# Band-edge mass and Dirac velocity from the density of states

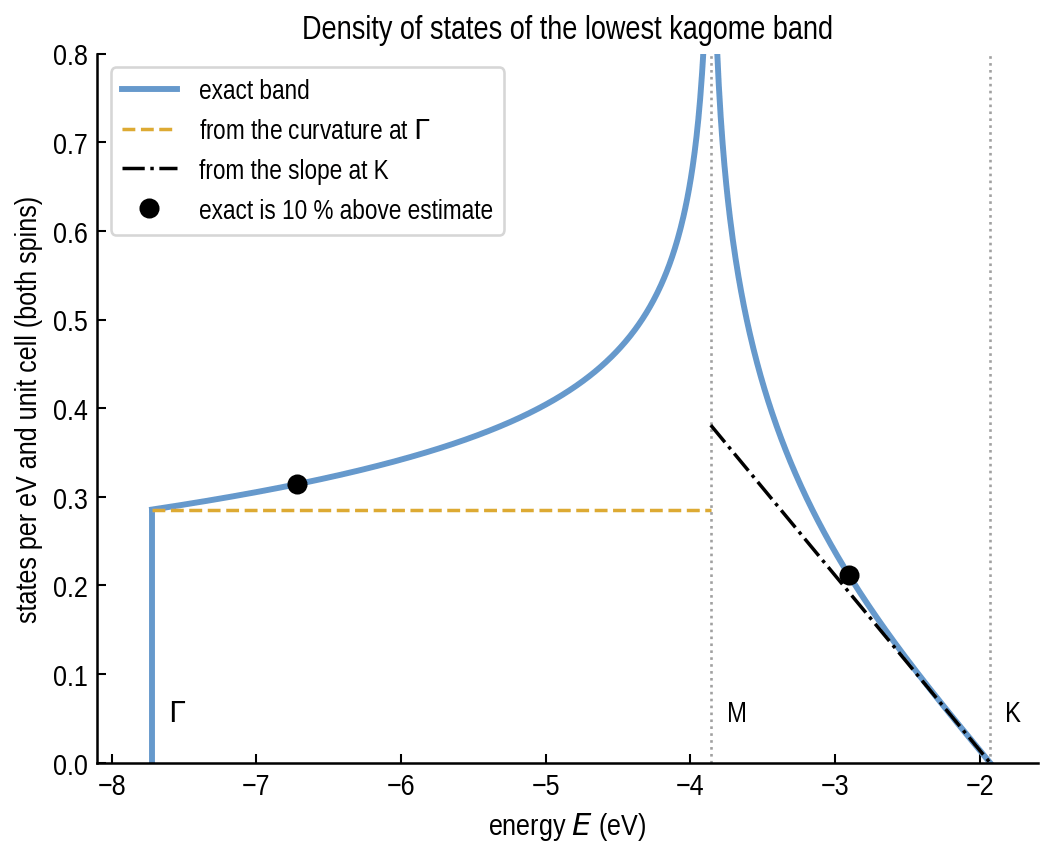

**Figure 1.** Density of states of the lowest band in a nearest-neighbour tight-binding model of the kagome lattice (hopping 1.93 eV, equal on all bonds). Dashed and dash-dotted lines: limiting forms at Γ and K. Dots: exact value 10 % above the respective limiting form.

Momentum-resolved photoemission gives the effective mass $m$ at Γ and the Dirac velocity $v$ at K; the density of states fixes a combination of the two without momentum resolution. For cell area $A$ and both spins, the step at Γ is $g_0=Am/(\pi\hbar^2)$. The two K valleys give a linear slope of magnitude $s=2A/(\pi\hbar^2v^2)$. Hence

$$\frac{g_0}{s}=\frac{mv^2}{2}.$$

This energy can be constructed in Fig. 1: extend the yellow line to the right until it meets the black one, and measure the horizontal distance from there to K. Doubling it gives $mv^2\approx2.9$ eV.

Cell area cancels, as does any energy-independent factor scaling a tunnelling spectrum. The slope must, however, be fitted on the K side of the right-hand dot: the blue curve reaches the step height closer to K, so using that crossing would underestimate $mv^2$.